# Sabatier maps as linear programmes and the gain from breaking scaling

## Model and conventions

A model copper line carries isolated Pd atoms in its surface and is exposed to hydrogen process gas. Three steps run in series: H₂ dissociates at a Pd site, an H atom moves to a copper site, and a surface reaction there consumes it. Let $x$ and $y$ be the adsorption energies of an H atom at the Pd site and at the copper site, relative to half an H₂ molecule. Bound states have negative values, so a larger value means weaker binding. The model barriers are

$$E_1=\alpha x+\beta_1,\qquad E_t=\kappa(y-x)+\beta_t,\qquad E_2=-\gamma y+\beta_2,$$

with $\alpha,\kappa,\gamma>0$. The pair $(x,y)$ is a point in a space of $d=2$ descriptors.

In general, let $z\in\mathbb R^d$ collect the descriptors and let $n$ steps have barriers $E_i(z)=a_i\cdot z+b_i$. The Sabatier map is defined as the smallest step rate, with coverage, pressure and stoichiometric factors set to one:

$$r(z)=\min_i \nu e^{-E_i(z)/kT},\qquad kT\ln\frac{r(z)}{\nu}=-E_{\max}(z),\qquad E_{\max}=\max_i E_i .$$

A step with its own prefactor $\nu_i$ fits this form after $b_i$ is replaced by $b_i-kT\ln(\nu_i/\nu)$. The logarithm of $r$ is a minimum of affine functions and therefore concave. Write $E^*$ for the minimum of $E_{\max}$ and $r_{\max}$ for the corresponding rate. If $E^*>0$, replacing negative barriers by zero leaves $E^*$ unchanged.

## Result

Three premises are used.

1. The barriers are affine in $z$, and $r$ is the map defined above.
2. Every direction $u\neq0$ raises some barrier: $\max_i a_i\cdot u>0$.
3. The coefficients are in general position: no $d+2$ of the planes $\varepsilon=E_i(z)$ share a point, and $0$ is not a convex combination of $d$ or fewer slopes $a_i$. Each violation requires a determinant of the coefficients to vanish, which is the meaning of "generic" here.

Then the apex is unique and exactly $d+1$ planes meet there. Call this set of active steps $A$. Positive weights $\lambda_i$ satisfy

$$\sum_{i\in A}\lambda_i a_i=0,\qquad \sum_{i\in A}\lambda_i=1,\qquad kT\ln\frac{r_{\max}}{\nu}=-\sum_{i\in A}\lambda_i b_i .$$

Lowering $b_k$ of an active step by $\delta>0$ raises $kT\ln r_{\max}$ by $\lambda_k\delta$, provided the other steps stay below the new apex.

For one descriptor with $E_1=\alpha x+\beta_1$ and $E_2=-\gamma x+\beta_2$, this becomes

$$kT\ln\frac{r_{\max}}{\nu}=-\frac{\alpha\beta_2+\gamma\beta_1}{\alpha+\gamma},\qquad x^*=\frac{\beta_2-\beta_1}{\alpha+\gamma}.$$

Lowering $\beta_1$ by $\delta$ gains $\gamma\delta/(\alpha+\gamma)$ and moves the apex by $\delta/(\alpha+\gamma)$ to weaker binding.

## Derivation 1: the vertex of a linear programme

**The programme.** Finding the apex means minimising $\varepsilon$ over $(z,\varepsilon)$ subject to

$$\varepsilon\ge a_i\cdot z+b_i\quad\text{for all } i .$$

**An optimum exists.** On the unit sphere, the continuous function $\max_i a_i\cdot u$ has a positive minimum $c$ by premise 2. Hence $E_{\max}(z)\ge c|z|+\min_i b_i$, and the minimum is attained.

**It lies at a vertex.** If the feasible set contained a line with direction $(u,w)$, both signs of the direction would have to be allowed, so $a_i\cdot u=w$ for all $i$. For $u\ne0$, premise 2 applied to $u$ and to $-u$ gives $w>0$ and $-w>0$, a contradiction. For $u=0$, also $w=0$. The set thus contains no line, and the vertex theorem of linear programming supplies an optimal vertex. There, $d+1$ constraints with linearly independent vectors $(a_i,-1)$ are active. By premise 3 no further plane passes through the point.

**The weights are positive.** Independence makes the $d+1$ equations $\sum\lambda_i a_i=0$, $\sum\lambda_i=1$ uniquely solvable. It also provides, for any active step $k$, a pair $(u,w)$ with

$$a_i\cdot u-w=0\ (i\ne k),\qquad a_k\cdot u-w=-1 .$$

Multiplying by $\lambda_i$ and summing gives $w=\lambda_k$. A small move along $u$ therefore changes the active barriers in proportion to $\lambda_k$ for $i\neq k$ and to $\lambda_k-1$ for $i=k$. If $\lambda_k$ were negative, all active barriers would fall, contradicting optimality. So $\lambda_k\ge0$, and premise 3 excludes $\lambda_k=0$.

**The value.** For every $z$,

$$E_{\max}(z)\ \ge\ \sum_{i\in A}\lambda_iE_i(z)=\sum_{i\in A}\lambda_i b_i .$$

At the vertex all active barriers are equal, so equality holds and $E^*=\sum\lambda_i b_i$. Equality at another point would require the same $d+1$ plane equations, whose solution is unique.

**The gain.** The weights depend on slopes alone. After $b_k\to b_k-\delta$, the bound becomes $E_{\max}\ge E^*-\lambda_k\delta$. The new intersection of the same planes attains it if the other steps stay below. If one of them rises above, the gain is still at most $\lambda_k\delta$.

**One descriptor.** The two lines meet where $\alpha x+\beta_1=-\gamma x+\beta_2$, which gives $x^*$. Insertion yields

$$E^*=\alpha\,\frac{\beta_2-\beta_1}{\alpha+\gamma}+\beta_1=\frac{\alpha\beta_2+\gamma\beta_1}{\alpha+\gamma}.$$

Replacing $\beta_1$ by $\beta_1-\delta$ gives the stated gain and displacement.

## Derivation 2: a smooth maximum and its limit

**Smoothing.** For an auxiliary energy $\tau>0$, define

$$F_\tau(z)=\tau\ln\sum_{i=1}^n e^{E_i(z)/\tau},\qquad E_{\max}\le F_\tau\le E_{\max}+\tau\ln n .$$

The bounds follow because the sum lies between its largest term and $n$ times that term. By premise 2, $E_{\max}$ grows at least linearly with $|z|$, so $F_\tau$ has a minimiser $z_\tau$, which stays bounded as $\tau\to0$.

**Stationarity.** Define $p_i=e^{[E_i(z_\tau)-F_\tau(z_\tau)]/\tau}$. These numbers are positive and sum to one. Setting the gradient of $F_\tau$ to zero gives $\sum_i p_i a_i=0$. The definition of $p_i$ also reads $E_i(z_\tau)=F_\tau(z_\tau)+\tau\ln p_i$. Averaging with $p_i$ removes the slopes:

$$\min F_\tau=\sum_i p_i b_i-\tau\sum_i p_i\ln p_i .$$

**Limit.** The last sum has magnitude at most $\ln n$, so its term vanishes as $\tau\to0$, while $\min F_\tau\to E^*$. Choose a sequence along which $z_\tau\to z^*$ and $p_i\to\lambda_i$. Then

$$\sum_i\lambda_i a_i=0,\qquad\sum_i\lambda_i=1,\qquad E^*=E_{\max}(z^*)=\sum_i\lambda_i b_i .$$

**Counting planes.** If $E_i(z^*)<E^*$, the exponent in $p_i$ tends to $-\infty$ and $\lambda_i=0$. Steps with positive weight are therefore active. Premise 3 requires at least $d+1$ of them, since fewer slopes cannot combine to zero, and allows at most $d+1$ planes through one point.

**Uniqueness.** If the active slopes spanned fewer than $d$ dimensions, Carathéodory's theorem would write $0$ as a convex combination of at most $d$ of them, against premise 3. They span $\mathbb R^d$, which fixes the weights. At any other optimum $z'$, the weighted mean of the active barriers is again $E^*$ and none exceeds $E^*$, so all equal $E^*$. Then $a_i\cdot(z'-z^*)=0$ for all active $i$, and $z'=z^*$.

**The gain.** Keep the $d+1$ active steps. Their positive weights and spanning slopes ensure premise 2 for this subset. Stationarity now forces $p_i=\lambda_i$ at every $\tau$, so

$$\min F_\tau=\sum_{i\in A}\lambda_i b_i-\tau\sum_{i\in A}\lambda_i\ln\lambda_i .$$

Lowering $b_k$ by $\delta$ lowers this by $\lambda_k\delta$ for every $\tau$, hence also in the limit. Restoring steps that lie below the new apex does not change its height.

**One descriptor.** Stationarity reads $\alpha p_1=\gamma p_2$, so $p_1=\gamma/(\alpha+\gamma)$ and $p_2=\alpha/(\alpha+\gamma)$. From $E_1-E_2=\tau\ln(p_1/p_2)$,

$$x_\tau=\frac{\beta_2-\beta_1+\tau\ln(\gamma/\alpha)}{\alpha+\gamma}\ \longrightarrow\ \frac{\beta_2-\beta_1}{\alpha+\gamma}.$$

The limit of $\min F_\tau$ is $(\alpha\beta_2+\gamma\beta_1)/(\alpha+\gamma)$. The gain and the shift of the apex follow by replacing $\beta_1$ with $\beta_1-\delta$.

## What each route assumes

Both routes use premises 1 to 3, and both gain formulas require the other steps to stay below the shifted apex.

- **Derivation 1** adds the vertex theorem of linear programming and linear algebra. It takes no derivative and no limit.
- **Derivation 2** adds differentiability of the smoothed function, convergent subsequences of bounded sequences, and Carathéodory's theorem. It does not use the vertex theorem. The energy $\tau$ is a mathematical parameter and need not equal $kT$.

## Worked model: one site type or two

**Tied descriptors.** If both sites are of the same type, then $y=x$. The transfer barrier is the constant $\beta_t$, and the other two steps form the one-descriptor problem with apex height

$$E_s=\frac{\alpha\beta_2+\gamma\beta_1}{\alpha+\gamma}.$$

For $\beta_t<E_s$, transfer does not affect this apex.

**Independent descriptors.** Isolated Pd atoms let $x$ and $y$ vary separately in the model. The zero-slope conditions are $\alpha\lambda_1=\kappa\lambda_t$ and $\kappa\lambda_t=\gamma\lambda_2$, so

$$(\lambda_1,\lambda_t,\lambda_2)=\frac{(\kappa\gamma,\ \alpha\gamma,\ \alpha\kappa)}{\kappa\gamma+\alpha\gamma+\alpha\kappa}.$$

The weighted mean of the barriers equals $E^*$ at every point. At the tied apex it is $(1-\lambda_t)E_s+\lambda_t\beta_t$. Therefore

$$E_s-E^*=\lambda_t\,(E_s-\beta_t).$$

Breaking the tie gains the transfer weight times the slack of the transfer step.

**Numbers.** The assumed slopes are $\alpha=$ 0.8, $\kappa=$ 0.5 and $\gamma=$ 0.6. The assumed intercepts are $\beta_1=$ 0.9 eV, $\beta_t=$ 0.3 eV and $\beta_2=$ 0.6 eV. The assumed lowering of $\beta_1$ in the second case is $\delta=$ 0.2 eV. The temperature is 500 K.

| Case | Apex barrier (eV) | $x^*$ (eV) | $y^*$ (eV) | $r_{\max}$ relative to first case |
|---|---|---|---|---|
| Tied, $y=x$ | 0.729 | −0.214 | −0.214 | 1 |
| Tied, $\beta_1$ lowered by $\delta$ | 0.643 | −0.0714 | −0.0714 | 7.31 |
| Independent, original $\beta_1$ | 0.554 | −0.432 | 0.0763 | 57.2 |

Lowering the dissociation line gains 0.0857 eV and moves the tied apex by 0.143 eV to weaker binding. Separating the descriptors gains 0.174 eV, with weights $\lambda_1=$ 0.254, $\lambda_t=$ 0.407 and $\lambda_2=$ 0.339. At that apex the Pd site binds H more strongly than the copper site. These values belong to the assumed model.

The plot below shows $kT\ln(r/\nu)=-E_{\max}$ against $x$ for the three cases, with the slopes and intercepts given above and $\delta=$ 0.2 eV; for independent descriptors, $y$ is chosen at each $x$ to make the rate largest. Lowering $\beta_1$ raises the dissociation branch, and the tied apex climbs the unchanged surface-reaction branch towards weaker binding. Separating the descriptors leaves the dissociation branch in place and raises the other one, so the apex moves up towards stronger binding at the Pd site.

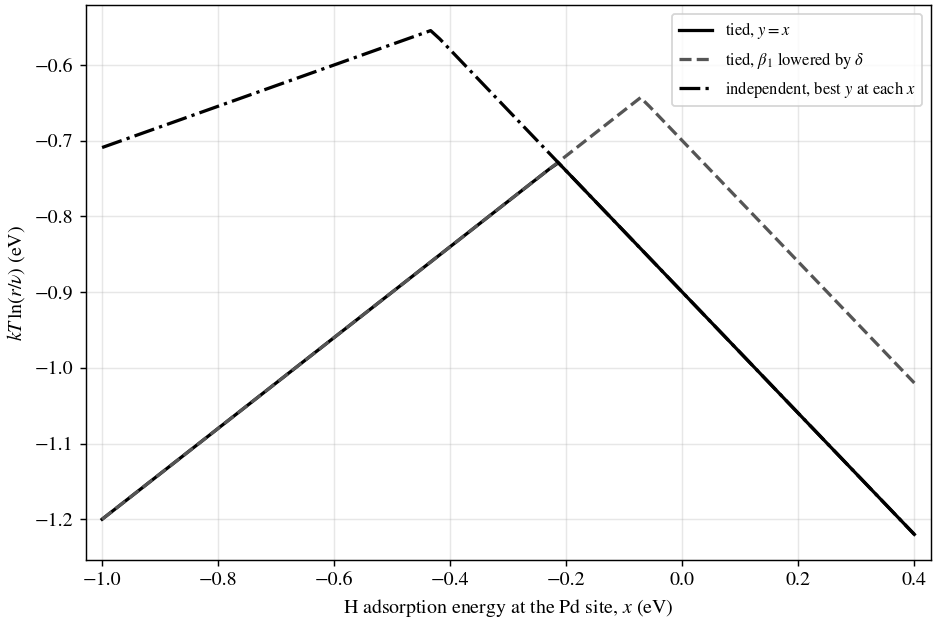

